\noindent\textbf{Student.} For a nondegenerate conduction band with $E(1+aE)=\hbar^2k^2/(2m^*)$, the effective density of states is supposed to be the parabolic one multiplied by $1+\frac{15}{4}ak_BT$. I cannot get the $15/4$. The dispersion looks like a parabola with the mass $m^*(1+aE)$, the effective density of states goes as the mass to the power $3/2$, and the mean energy in a parabolic band is $\frac32k_BT$. That gives me $\frac32\times\frac32=\frac94$.

\medskip\noindent\textbf{Lecturer.} Your power $3/2$ can be kept, but the energy has to be averaged with a different weight, which the derivation will supply. We start from four premises.

First, the electrons are independent fermions in thermal equilibrium at temperature $T$, in a three-dimensional crystal whose volume $V$ is large enough for sums over wave vectors to become integrals.

Second, the conduction band is a single isotropic valley with twofold spin degeneracy. We measure all energies, including the Fermi level $E_F$, from its minimum, and the wave vector from the position of that minimum. For every wave number $k$ the energy is the non-negative root of
\begin{equation}
E(1+aE)=\varepsilon,\qquad \varepsilon\equiv\frac{\hbar^2k^2}{2m^*}.
\label{eq:disp}
\end{equation}

Third, the mass $m^*>0$ and the non-parabolicity parameter $a\ge0$, an inverse energy, are constants at the temperature considered. They depend neither on the energy nor on the filling of the band.

Fourth, the electrons are nondegenerate: with $k_B$ the Boltzmann constant, the reduced Fermi level $\eta=E_F/(k_BT)$ is negative and $e^{\eta}\ll1$.

\medskip\noindent\textbf{Student.} If the band is not a parabola, its curvature changes with energy. Which mass is $m^*$, then?

\medskip\noindent\textbf{Lecturer.} Solve the quadratic equation \eqref{eq:disp} for $a>0$ and expand at small $\varepsilon$:
\begin{equation}
E=\frac{\sqrt{1+4a\varepsilon}-1}{2a}=\varepsilon-a\varepsilon^2+O(a^2\varepsilon^3).
\label{eq:root}
\end{equation}
The term $a\varepsilon^2$ is of fourth order in $k$, so $d^2E/dk^2=\hbar^2/m^*$ at $k=0$. Thus $m^*$ is the curvature mass at the band minimum, and the parabolic band we compare with has that same mass. Equation \eqref{eq:disp} also fixes the sign of the correction. It says $E=\varepsilon-aE^2\le\varepsilon$, so each state lies at or below its parabolic counterpart. At a given Fermi level its occupation is therefore at least as large, and the correction to the electron density cannot be negative.

\medskip\noindent\textbf{Student.} That argument moves the states to lower energy without creating any. Why should the density of states change at all?

\medskip\noindent\textbf{Lecturer.} The density in wave-vector space is unchanged, while the number of states in a given energy interval changes. With periodic boundary conditions, each allowed wave vector takes up a volume $(2\pi)^3/V$ of that space and carries two spin states. Since $E$ increases with $k$, the states below the energy $E$ fill a sphere of radius $k(E)$. Their number per unit volume of the crystal is
\begin{equation}
\mathcal N(E)=\frac{2}{(2\pi)^3}\,\frac{4\pi}{3}k^3
=\frac{1}{3\pi^2}\left(\frac{2m^*}{\hbar^2}\right)^{3/2}\bigl[E(1+aE)\bigr]^{3/2},
\label{eq:count}
\end{equation}
where the last step takes $k$ from \eqref{eq:disp}. The density of states per unit volume and energy is the derivative of this count. The derivative of $E(1+aE)$ is $1+2aE$, so the chain rule gives
\begin{equation}
g(E)=\frac{d\mathcal N}{dE}
=\frac{1}{2\pi^2}\left(\frac{2m^*}{\hbar^2}\right)^{3/2}\sqrt{E(1+aE)}\,(1+2aE).
\label{eq:dos}
\end{equation}
The parameter $a$ enters twice. The square root is proportional to $k$ and describes the larger sphere at a given energy. The factor $1+2aE$ is $d\varepsilon/dE$ and describes the compression of the parabolic energy scale into a narrower one.

\medskip\noindent\textbf{Student.} I know the effective density of states as the prefactor in $n=N_ce^{\eta}$ for a parabolic band. Why should the electron density $n$ still have that form with this $g(E)$?

\medskip\noindent\textbf{Lecturer.} The form comes from the statistics. By the first premise the occupation is the Fermi--Dirac function $f$, which we write as
\begin{equation}
n=\int_0^\infty g(E)f(E)\,dE,\qquad f=\frac{w}{1+w},\qquad w=e^{\eta}e^{-E/k_BT}.
\label{eq:n}
\end{equation}
Throughout the band $w\le e^{\eta}$, which is small by the fourth premise. Replacing $f$ by $w$ is the Boltzmann approximation, and in it the factor $e^{\eta}$ comes out of the integral whatever the shape of $g$. The resulting density is
\begin{equation}
n_B=N_ce^{\eta},\qquad N_c(T)\equiv\int_0^\infty g(E)\,e^{-E/k_BT}\,dE.
\label{eq:Nc}
\end{equation}
This integral defines $N_c$. It converges because $g$ grows no faster than $E^2$, and by the third premise it does not depend on the Fermi level.

\medskip\noindent\textbf{Student.} You are throwing away one correction in order to compute another. How do I know that the discarded one is the smaller?

\medskip\noindent\textbf{Lecturer.} We bound it. The difference $w-f=w^2/(1+w)$ lies between $0$ and $w^2$. Now $w^2=e^{2\eta}e^{-2E/k_BT}$ contains the Boltzmann factor at half the temperature, so the integral of $gw^2$ is $e^{2\eta}N_c(T/2)$, where $N_c(T/2)$ is formed with the same $m^*$ and $a$. Dividing by $n_B$ gives
\begin{equation}
0\le\delta\le e^{\eta}\,\frac{N_c(T/2)}{N_c(T)},\qquad \delta\equiv\frac{n_B-n}{n_B}.
\label{eq:delta}
\end{equation}
Once we know how $N_c$ depends on temperature, this becomes a condition on $\eta$.

To evaluate $N_c$, introduce the dimensionless quantities
\begin{equation}
x=\frac{E}{k_BT},\qquad b=ak_BT.
\end{equation}
Inserting \eqref{eq:dos} into \eqref{eq:Nc} gives
\begin{equation}
N_c=\frac{1}{2\pi^2}\left(\frac{2m^*k_BT}{\hbar^2}\right)^{3/2}
\int_0^\infty x^{1/2}(1+bx)^{1/2}(1+2bx)\,e^{-x}\,dx.
\label{eq:scaled}
\end{equation}
We shall need Euler's integral $\int_0^\infty x^se^{-x}dx=\Gamma(s+1)$ for $s>-1$, the recurrence $\Gamma(s+1)=s\Gamma(s)$, and the values $\Gamma(3/2)=\sqrt\pi/2$ and $\Gamma(5/2)=3\sqrt\pi/4$. For a function $h(x)$ define the normalized average
\begin{equation}
\langle h\rangle_s=\frac{1}{\Gamma(s+1)}\int_0^\infty h(x)\,x^se^{-x}\,dx.
\end{equation}
For a positive integer $j$ the recurrence gives its moments:
\begin{equation}
\langle x^j\rangle_s=\frac{\Gamma(s+j+1)}{\Gamma(s+1)}=(s+1)(s+2)\cdots(s+j).
\label{eq:mom}
\end{equation}
At $b=0$ the integral in \eqref{eq:scaled} is $\Gamma(3/2)$, and we obtain the parabolic value
\begin{equation}
N_0=\frac{1}{4\pi^{3/2}}\left(\frac{2m^*k_BT}{\hbar^2}\right)^{3/2}
=2\left(\frac{m^*k_BT}{2\pi\hbar^2}\right)^{3/2}.
\label{eq:N0}
\end{equation}
Dividing \eqref{eq:scaled} by it puts the whole effect of non-parabolicity into a function of the single variable $b$:
\begin{equation}
N_c=N_0\,\Phi(b),\qquad \Phi(b)=\bigl\langle(1+bx)^{1/2}(1+2bx)\bigr\rangle_{1/2}.
\label{eq:Phi}
\end{equation}

\medskip\noindent\textbf{Student.} The weight here is $x^{1/2}e^{-x}$, and \eqref{eq:mom} gives $\langle x\rangle_{1/2}=3/2$. That is the mean energy I used, so I still expect $9/4$.

\medskip\noindent\textbf{Lecturer.} Expand the function that is being averaged:
\begin{equation}
(1+bx)^{1/2}(1+2bx)=1+\left(\frac12+2\right)bx+O(b^2x^2).
\end{equation}
Its slope is $5/2$, where you had $3/2$. Averaging term by term, a step we shall justify with a remainder bound, gives
\begin{equation}
\Phi(b)=1+\frac52\cdot\frac32\,b+O(b^2)=1+\frac{15}{4}\,b+O(b^2).
\label{eq:first}
\end{equation}
Of the coefficient $15/4$, the larger sphere contributes $3/4$ and the compression of the energy scale contributes $3$.

\medskip\noindent\textbf{Student.} But \eqref{eq:disp} really is $E=\hbar^2k^2/[2m^*(1+aE)]$. At which step does substituting that mass go wrong?

\medskip\noindent\textbf{Lecturer.} The substitution is correct in the count \eqref{eq:count}, which follows from $k(E)$ without any differentiation. Substituting in the parabolic density of states leaves out the derivative of the mass with respect to energy. You can see the missing factor by writing
\begin{equation}
(1+bx)^{1/2}(1+2bx)=(1+bx)^{3/2}\,\frac{1+2bx}{1+bx}.
\end{equation}
You kept the first factor on the right. The second is $1+bx$ to first order, and its average adds $\frac32b$ to your $\frac94b$, which makes $\frac{15}{4}b$.

Alternatively, keep your mass and work with the count. The integrand of \eqref{eq:scaled} is $e^{-x}$ times the derivative of $\frac23[x(1+bx)]^{3/2}$. Integrate by parts; the boundary term vanishes at $x=0$ because of the power of $x$, and at infinity because of the exponential. Since $\frac23/\Gamma(3/2)=1/\Gamma(5/2)$, the result is
\begin{equation}
\Phi(b)=\frac{4}{3\sqrt\pi}\int_0^\infty\bigl[x(1+bx)\bigr]^{3/2}e^{-x}\,dx
=\bigl\langle(1+bx)^{3/2}\bigr\rangle_{3/2}.
\label{eq:parts}
\end{equation}
Here is your mass ratio to the power $3/2$, but the weight is $x^{3/2}e^{-x}$, whose mean is $5/2$. The first-order coefficient is $\frac32\cdot\frac52=\frac{15}{4}$ again.

\medskip\noindent\textbf{Student.} Both versions rest on the same count of states. Can you get the coefficient without changing the integration variable from $k$ to $E$?

\medskip\noindent\textbf{Lecturer.} Sum the Boltzmann factor directly over wave vectors. Put $y=\varepsilon/(k_BT)$, which is proportional to $k^2$ and independent of $a$, and let $X(y,b)=E/(k_BT)$ be the reduced energy of that state. Then
\begin{equation}
N_c=\frac{1}{\pi^2}\int_0^\infty k^2e^{-E(k)/k_BT}\,dk
=N_0\,\frac{2}{\sqrt\pi}\int_0^\infty y^{1/2}e^{-X(y,b)}\,dy.
\label{eq:kspace}
\end{equation}
The dispersion reads $X(1+bX)=y$. Differentiating it at fixed $y$ gives $\partial X/\partial b=-X^2/(1+2bX)$, which equals $-y^2$ at $b=0$. For $0\le b\le1$, the derivative of the integrand with respect to $b$ is bounded by $y^{5/2}e^{-X(y,1)}$. This bound is integrable because $X(y,1)$ grows as $\sqrt y$, so dominated convergence lets us differentiate under the integral:
\begin{equation}
\Phi'(0)=\frac{2}{\sqrt\pi}\int_0^\infty y^{5/2}e^{-y}\,dy
=\frac{\Gamma(7/2)}{\Gamma(3/2)}=\frac32\cdot\frac52=\frac{15}{4}.
\end{equation}
In this form $15/4$ is the mean square reduced energy of the parabolic band. It appears because, by \eqref{eq:root}, each state is lowered by $a\varepsilon^2$ to first order.

\medskip\noindent\textbf{Student.} I accept the slope, but I distrust the expansion. The binomial series in $bx$ diverges for $x>1/b$, and you integrate to infinity. However small $b$ is, part of the range lies outside the radius of convergence.

\medskip\noindent\textbf{Lecturer.} That objection does rule out summing the whole series. Expanding \eqref{eq:parts} term by term produces $\sum_jc_jb^j$ with
\begin{equation}
c_j=\binom{3/2}{j}\frac{\Gamma(j+5/2)}{\Gamma(5/2)},\qquad
\frac{c_{j+1}}{c_j}=\frac{(3/2-j)(j+5/2)}{j+1}.
\end{equation}
The magnitude of the ratio grows without limit as $j$ increases, so by the ratio test the series diverges for every $b>0$.

\medskip\noindent\textbf{Student.} Then why should I believe its first two terms?

\medskip\noindent\textbf{Lecturer.} Because Taylor's theorem with the Lagrange remainder needs no convergent series. For $u\ge0$ define
\begin{equation}
r(u)=(1+u)^{3/2}-1-\frac32u.
\end{equation}
Both $r$ and $r'$ vanish at $u=0$. The second derivative, $r''=\frac34(1+u)^{-1/2}$, lies between $0$ and $3/4$, which gives $0\le r\le\frac38u^2$. The third derivative, $r'''=-\frac38(1+u)^{-3/2}$, is at least $-3/8$, so carrying the theorem one order further gives $r\ge\frac38u^2-\frac1{16}u^3$. These inequalities hold for all $u\ge0$, including $u>1$.

Set $u=bx$ and average with the weight of \eqref{eq:parts}. The weight is positive, so the inequalities survive. From \eqref{eq:mom}, $\langle x^2\rangle_{3/2}=35/4$ and $\langle x^3\rangle_{3/2}=315/8$. With $\rho(b)=\langle r(bx)\rangle_{3/2}$ we therefore have, for every $b\ge0$,
\begin{equation}
\Phi(b)=1+\frac{15}{4}b+\rho(b),\qquad 0\le\rho(b)\le\frac{105}{32}b^2,
\label{eq:bound}
\end{equation}
together with the second lower bound
\begin{equation}
\rho(b)\ge\frac{105}{32}b^2-\frac{315}{128}b^3.
\label{eq:lower}
\end{equation}
This proves the order of the remainder in \eqref{eq:first}. Restoring the dimensions gives the result:
\begin{equation}
\boxed{\;N_c=2\left(\frac{m^*k_BT}{2\pi\hbar^2}\right)^{3/2}
\left[1+\frac{15}{4}\,ak_BT+O\bigl((ak_BT)^2\bigr)\right]\;}
\label{eq:result}
\end{equation}
By \eqref{eq:bound}, the first-order formula is a lower bound on $N_c$, and the omitted part is at most the fraction $7b/8$ of the correction that we keep.

\medskip\noindent\textbf{Student.} You still owe me the comparison with the error of the Boltzmann approximation.

\medskip\noindent\textbf{Lecturer.} The function averaged in \eqref{eq:parts} increases with $b$, so $\Phi(b/2)\le\Phi(b)$. Since $N_0$ is proportional to $T^{3/2}$ at fixed $m^*$, the bound \eqref{eq:delta} becomes
\begin{equation}
0\le\delta\le2^{-3/2}e^{\eta}\,\frac{\Phi(b/2)}{\Phi(b)}\le2^{-3/2}e^{\eta}.
\label{eq:delta2}
\end{equation}
The Fermi--Dirac density is $n=N_0e^{\eta}\,\Phi(b)(1-\delta)$. Combining \eqref{eq:bound} with \eqref{eq:delta2} encloses it:
\begin{equation}
\left(1+\frac{15}{4}b\right)\left(1-2^{-3/2}e^{\eta}\right)
\le\frac{n}{N_0e^{\eta}}\le1+\frac{15}{4}b+\frac{105}{32}b^2.
\label{eq:enclose}
\end{equation}
Within our premises, the term $\frac{15}{4}b$ is thus the leading correction to the parabolic Boltzmann density when
\begin{equation}
b\ll1\qquad\text{and}\qquad2^{-3/2}e^{\eta}\ll\frac{15}{4}b.
\end{equation}
The first condition controls the expansion of $N_c$. The second concerns the use of $N_c$ to calculate $n$, and it ensures that the correction we discarded is smaller than the one we kept.

\medskip\noindent\textbf{Student.} I would still like to compare with a value of $\Phi$ that involves no expansion. Can the integral be done in closed form?

\medskip\noindent\textbf{Lecturer.} For $b>0$, substitute $t=1+2bx$ in \eqref{eq:parts} and write $z=1/(2b)$. Then $x(1+bx)=(t^2-1)/(4b)$, $dx=dt/(2b)$ and $e^{-x}=e^{z}e^{-zt}$, so that
\begin{equation}
\Phi(b)=\frac{e^{z}}{12\sqrt\pi\,b^{5/2}}\int_1^\infty(t^2-1)^{3/2}e^{-zt}\,dt.
\end{equation}
The modified Bessel function of the second kind of order two has, for $z>0$, the integral representation
\begin{equation}
K_2(z)=\frac{z^2}{3}\int_1^\infty(t^2-1)^{3/2}e^{-zt}\,dt.
\end{equation}
Our integral is therefore $3K_2(z)/z^2=12b^2K_2(z)$, and
\begin{equation}
\Phi(b)=\frac{e^{1/(2b)}}{\sqrt{\pi b}}\,K_2\!\left(\frac{1}{2b}\right).
\label{eq:bessel}
\end{equation}

Compare this closed form with the first-order formula $1+\frac{15}{4}b$, the upper bound from \eqref{eq:bound} and your estimate $1+\frac94b$, all plotted against $b$, the only parameter on which $\Phi$ depends. The exact curve leaves $\Phi=1$ along the first-order line and then bends above it, while staying below the upper bound. Your line has too small a slope from the start and lies below both bounds for every $b>0$.

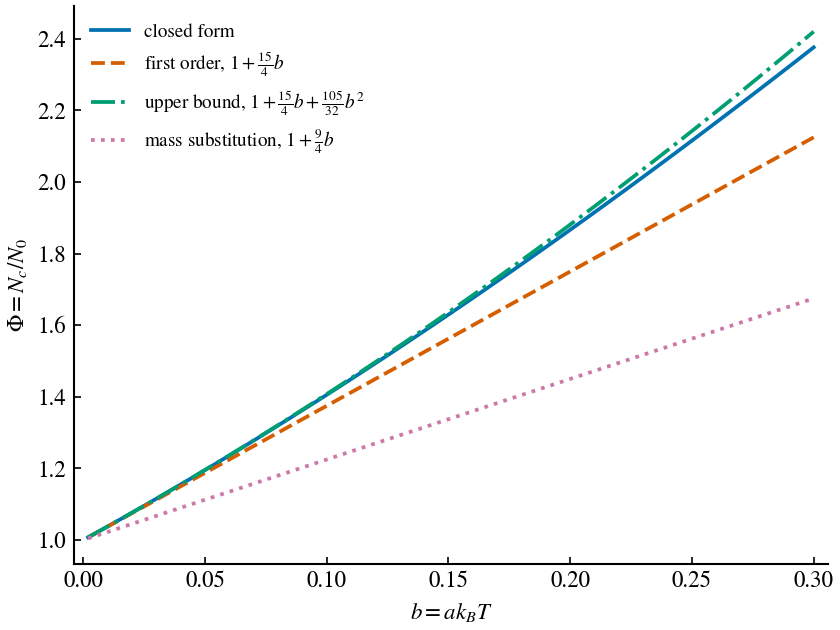

\medskip\noindent\textbf{Student.} Since $\Phi$ is just a factor, why not absorb it into the mass and keep the parabolic formula?

\medskip\noindent\textbf{Lecturer.} You can, but that mass depends on temperature even when $m^*$ and $a$ do not. Requiring \eqref{eq:N0} with a mass $m_d$ to reproduce $N_c$ gives
\begin{equation}
m_d=m^*\Phi^{2/3}=m^*\left[1+\frac52\,ak_BT+O(b^2)\right].
\label{eq:md}
\end{equation}
To first order this is your mass $m^*(1+aE)$ taken at $E=\frac52k_BT$. If you keep the band-edge mass in the parabolic formula instead, you misplace the Fermi level. In the Boltzmann approximation a density $n_B$ corresponds to $E_F=k_BT\ln(n_B/N_c)$, whereas the parabolic formula assigns it $E_F^{(0)}=k_BT\ln(n_B/N_0)$. The parabolic value is too high by
\begin{equation}
E_F^{(0)}-E_F=k_BT\ln\Phi(b)=k_BT\left[\frac{15}{4}\,b+O(b^2)\right].
\label{eq:shift}
\end{equation}

\medskip\noindent\textbf{Student.} How large is all this for $\mathrm{In_2O_3}$ at an anneal temperature of $700$~K, and does the first-order term still dominate there?

\medskip\noindent\textbf{Lecturer.} We represent the oxide by a model band that obeys our premises, with the assumed parameters $m^*=0.2\,m_e$ and $a=0.5\ \mathrm{eV^{-1}}$ at that temperature, where $m_e$ is the free-electron mass. The numbers that follow belong to this model and are not measured properties of $\mathrm{In_2O_3}$. As the condition of the anneal, let the electrons be in equilibrium with a Fermi level $0.3$~eV below the band minimum.

The thermal energy is $k_BT=60.3$~meV, so $b=0.0302$ and $\frac{15}{4}b=0.113$. Equations \eqref{eq:N0} and \eqref{eq:result} give
\begin{equation}
N_0=8.00 \times 10^{18}\ \mathrm{cm^{-3}},\qquad
N_c\simeq N_0\left(1+\frac{15}{4}b\right)=8.90 \times 10^{18}\ \mathrm{cm^{-3}},
\end{equation}
an increase of $11.3$ percent. The bounds \eqref{eq:bound} and \eqref{eq:lower} require
\begin{equation}
1.116020\le\Phi\le1.116087,
\end{equation}
and the closed form \eqref{eq:bessel} gives $\Phi=1.116024$, inside that interval. The corresponding $N_c$ is $8.93 \times 10^{18}\ \mathrm{cm^{-3}}$, and the first-order value falls short of it by $0.26$ percent.

For the statistics, $\eta=-4.97$, and \eqref{eq:delta2} limits $\delta$ to $0.24$ percent. Both $\delta$ and the remainder $\rho$ are less than a tenth of $\frac{15}{4}b$, so the first-order term does dominate. Numerical integration of \eqref{eq:n} with the Fermi--Dirac function gives $n=6.164 \times 10^{16}\ \mathrm{cm^{-3}}$. The Boltzmann density with the first-order $N_c$ is $6.162 \times 10^{16}\ \mathrm{cm^{-3}}$; its two errors have opposite signs and partly cancel, since dropping $\rho$ lowers the density and dropping $\delta$ raises it. The parabolic Boltzmann density is $5.536 \times 10^{16}\ \mathrm{cm^{-3}}$.

Finally, with the closed form for $\Phi$, equation \eqref{eq:md} gives $m_d=0.215\,m_e$. By \eqref{eq:shift}, a parabolic analysis with the band-edge mass would place the Fermi level of this model oxide $6.6$~meV too high at $700$~K.